## Single-site t matrix, phase shifts and the threshold law

### Premises and conventions

The single-site problem of the Korringa–Kohn–Rostoker method is the scattering of one electron by one muffin-tin sphere. We treat it nonrelativistically in Rydberg units: $\hbar^2/2m=1$, with lengths in Bohr radii $a_0$ and energies in Ry. The potential $V(r)$ is real, spherical and independent of energy, it vanishes for $r>S$, and $\int_0^S r|V|\,dr$ is finite. The energy $E=\kappa^2$, with $\kappa>0$, is measured from the constant potential outside, and we write $x=\kappa S$.

Spherical symmetry makes the t matrix diagonal in $l$ and $m$ and independent of $m$. Each channel obeys

$$-R_l''-\frac{2}{r}R_l'+\left[\frac{l(l+1)}{r^2}+V(r)\right]R_l=E\,R_l . \tag{1}$$

The free solutions are the spherical Bessel and Neumann functions $j_l(\kappa r)$ and $n_l(\kappa r)$, with the sign convention $n_0(x)=-\cos x/x$. The outgoing wave is $h_l=j_l+in_l$. A prime denotes the derivative with respect to a function's own argument, and Bessel functions written without an argument are taken at $x$. Their Wronskian is

$$j_l n_l'-j_l' n_l=\frac{1}{x^2}. \tag{2}$$

### The t matrix and the phase shift

Let $r_<$ and $r_>$ be the smaller and the larger of $r$ and $r'$. The function $-i\kappa\,j_l(\kappa r_<)\,h_l(\kappa r_>)$ is regular at the origin and outgoing at infinity, and by (2) its slope jumps by $1/r'^2$ at $r=r'$. It is therefore the radial Green function of $E-H_0$, where $H_0$ is the free Hamiltonian. The solution of (1) that grows out of the incident wave $j_l$ satisfies the Lippmann–Schwinger equation

$$R_l(r)=j_l(\kappa r)-i\kappa\int_0^S j_l(\kappa r_<)\,h_l(\kappa r_>)\,V(r')\,R_l(r')\,r'^2\,dr' .$$

For $r\ge S$ we have $r_>=r$ throughout the integral, so that

$$R_l(r)=j_l(\kappa r)-i\kappa\,t_l\,h_l(\kappa r),\qquad t_l=\int_0^S r^2 j_l(\kappa r)\,V(r)\,R_l(r)\,dr . \tag{3}$$

Equation (1) has real coefficients, so its regular solution is a real function times a constant. Outside the sphere it can be written

$$R_l(r)=C\,[\,j_l(\kappa r)\cos\delta_l-n_l(\kappa r)\sin\delta_l\,],$$

which tends to $C\sin(\kappa r-l\pi/2+\delta_l)/\kappa r$ at large $r$. This defines the real phase shift modulo $\pi$, and we choose $-\pi/2<\delta_l\le\pi/2$. Comparing the coefficients of $j_l$ and $n_l$ with (3) gives $C\cos\delta_l=1-i\kappa t_l$ and $C\sin\delta_l=-\kappa t_l$. Hence $C=e^{i\delta_l}$ and

$$t_l=-\frac{1}{\kappa}\,e^{i\delta_l}\sin\delta_l,\qquad \frac{1}{t_l}=-\kappa\cot\delta_l+i\kappa , \tag{4}$$

the second form holding for $t_l\neq0$. The imaginary part of $1/t_l$ does not depend on the potential. This is the optical theorem, $\operatorname{Im}t_l=-\kappa|t_l|^2$, and it implies $|t_l|\le1/\kappa$.

The interior fixes $\delta_l$ through the logarithmic derivative $L_l=R_l'/R_l$, taken just outside $r=S$. With $\Lambda_l=SL_l$, equating $L_l$ to the logarithmic derivative of the exterior solution gives

$$\tan\delta_l=\frac{\kappa j_l'-L_l\,j_l}{\kappa n_l'-L_l\,n_l}=\frac{xj_l'-\Lambda_l\,j_l}{xn_l'-\Lambda_l\,n_l}. \tag{5}$$

### The threshold law

For small $x$, with $(-1)!!=1$,

$$j_l=\frac{x^l}{(2l+1)!!}\left[1-\frac{x^2}{2(2l+3)}+O(x^4)\right],\qquad n_l=-\frac{(2l-1)!!}{x^{l+1}}\left[1+\frac{x^2}{2(2l-1)}+O(x^4)\right]. \tag{6}$$

The regular solution, normalised to $r^l$ at the origin, is analytic in $E$ by Poincaré's theorem. If it does not vanish at $S$ for $E=0$, then $\Lambda_l=\Lambda_l^0+O(x^2)$. The numerator of (5) then starts with $(l-\Lambda_l^0)\,x^l/(2l+1)!!$ and the denominator with $(l+1+\Lambda_l^0)(2l-1)!!/x^{l+1}$. Provided that $\Lambda_l^0$ equals neither $l$ nor $-(l+1)$,

$$\tan\delta_l=A_l\,F_l(x)\,[1+O(x^2)],\qquad A_l=\frac{l-\Lambda_l^0}{l+1+\Lambda_l^0},\qquad F_l(x)=\frac{x^{2l+1}}{(2l+1)!!\,(2l-1)!!}. \tag{7}$$

The factor $F_l$ comes from the free solutions, and the potential enters the leading term through $A_l$. By (4), $t_l\simeq-A_lF_l/\kappa$, which is proportional to $E^l$.

### A model with one amplitude per channel

Concentrate the potential in a shell at the surface of the sphere,

$$V(r)=-\frac{g}{S}\,\delta(r-S),$$

where the strength $g$ is dimensionless and positive for attraction. The shell counts as lying inside the range of the integral in (3). That integral then samples the wave function at one radius, $t_l=-gS\,j_l\,R_l(S)$. Since $R_l$ is continuous, the first part of (3) gives $R_l(S)=j_l-i\kappa t_lh_l$. The integral equation has become one linear equation per channel,

$$t_l=-gS\,j_l\,(j_l-i\kappa t_lh_l),$$

with the solution

$$t_l=-\frac{gS\,j_l^2}{1-igx\,j_lh_l},\qquad \frac{1}{t_l}=-\frac{1+gx\,j_ln_l}{gS\,j_l^2}+i\kappa . \tag{8}$$

The second form requires $gj_l\ne0$. Its imaginary part is $\kappa$, as (4) demands, and its real part gives

$$\tan\delta_l=\frac{gx\,j_l^2}{1+gx\,j_ln_l}. \tag{9}$$

**Comparison with the matching formula.** Inside the shell $R_l\propto j_l(\kappa r)$. Integrating (1) across the shell changes the slope by $-(g/S)R_l(S)$, so $\Lambda_l=xj_l'/j_l-g$. The numerator of (5) becomes $gj_l$, and by (2) the denominator becomes $1/(xj_l)+gn_l$. Their ratio is (9), so the integral and the matching give the same $t_l$.

**Comparison with the threshold law.** The expansions (6) give

$$x\,j_ln_l=-\frac{1}{2l+1}\left[1+\frac{2x^2}{(2l-1)(2l+3)}+O(x^4)\right].$$

Inserting this in (9), for $g\neq0$ and $g\ne2l+1$, yields

$$\tan\delta_l=A_lF_l\,\exp\!\left[-c_lx^2+O(x^4)\right], \tag{10}$$

$$A_l=\frac{g}{2l+1-g},\qquad c_l=\frac{1}{2l+3}\left(1-\frac{2A_l}{2l-1}\right).$$

At zero energy the interior solution is $r^l$, so $\Lambda_l^0=l-g$, and the general expression (7) gives the same $A_l$.

The strength $g=2l+1$ is the excluded case $\Lambda_l^0=-(l+1)$, in which the zero-energy solution continues outside as $r^{-l-1}$. The constant term in the denominator of (9) then cancels, leaving

$$\tan\delta_l\simeq-\tfrac12(2l-1)(2l+3)\,\frac{F_l(x)}{x^2}.$$

The exponent drops from $2l+1$ to $2l-1$.

### Size of the $l=3$ and $l=4$ shifts

As a model of a sphere in a simple metal such as aluminium, take an assumed radius $S$ = 2.7 $a_0$ and an assumed strength $g$ = 0.5. The numbers that follow belong to this model, not to the metal. At $E$ = 0.6 Ry we have $\kappa$ = 0.775 $a_0^{-1}$ and $x$ = 2.09. The table sets the closed form (9) beside the factors of the threshold law.

| $l$ | $\delta_l$ (rad) | $\tan\delta_l$ | $F_l$ | $A_l$ | $A_lF_l$ |
|---|---|---|---|---|---|
| 0 | 0.162 | 0.163 | 2.09 | 1 | 2.09 |
| 1 | 0.227 | 0.231 | 3.05 | 0.200 | 0.610 |
| 2 | 0.0545 | 0.0546 | 0.889 | 0.111 | 0.0988 |
| 3 | 0.00532 | 0.00532 | 0.111 | 0.0769 | 0.00855 |
| 4 | 3.06 × 10⁻⁴ | 3.06 × 10⁻⁴ | 0.00771 | 0.0588 | 4.54 × 10⁻⁴ |

The largest shift in the table is $\delta_1$. The shifts $\delta_3$ and $\delta_4$ are 2.3 % and 0.13 % of it. From (8), $t_3$ has the real part −0.00687 $a_0$ and the imaginary part −3.65 × 10⁻⁵ $a_0$.

Since $x>1$ here, the leading term of (7) has to be checked against (9). It exceeds $\tan\delta_3$ by a factor of 1.61 and $\tan\delta_4$ by a factor of 1.48. Including the factor $e^{-c_lx^2}$ of (10) gives 0.00534 and 3.07 × 10⁻⁴, both within one per cent of the closed form. At one hundredth of the energy, the leading term alone exceeds the closed form by factors of 1.0047 and 1.0039.

The energy $E$ is varied in the figure at fixed $S$ = 2.7 $a_0$ and $g$ = 0.5, and the closed form (9) for $\tan\delta_3$ and $\tan\delta_4$ is compared with the leading term (7) and the corrected form (10). On the logarithmic axes the leading terms $A_lF_l$ are straight lines of slope $l+1/2$, and the closed form falls further below them as the energy rises. With the factor $e^{-c_lx^2}$ the threshold law follows the closed form beyond the marked energy of the table, $E$ = 0.6 Ry, and overshoots it visibly only at the highest energies shown.

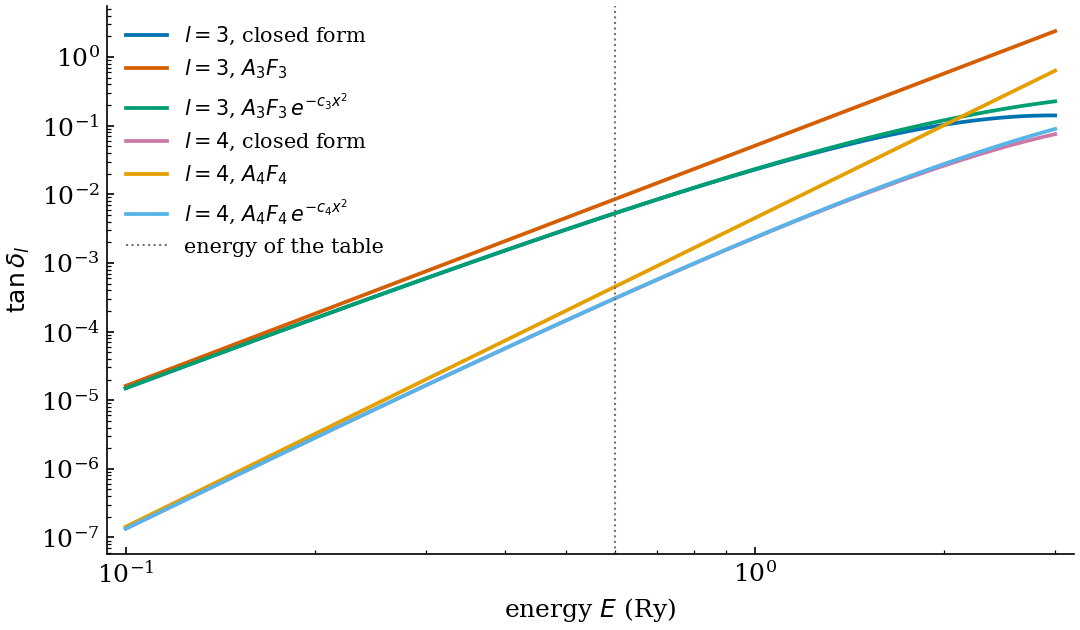

For the ratio of the two channels, the threshold law predicts

$$\frac{\tan\delta_4}{\tan\delta_3}\simeq\frac{7-g}{9-g}\,\frac{x^2}{7\cdot9}.$$

At $E$ = 0.6 Ry this is 0.0531, against 0.0575 from (9).

A small $F_l$ does not by itself make the shift small. At the same energy and radius, the denominator of (9) vanishes for $l=3$ when $g=-1/(xj_3n_3)$ = 5.41. At that strength $F_3$ is unchanged, but $\delta_3=\pi/2$ and $t_3=-i/\kappa$, which reaches the bound set by the optical theorem.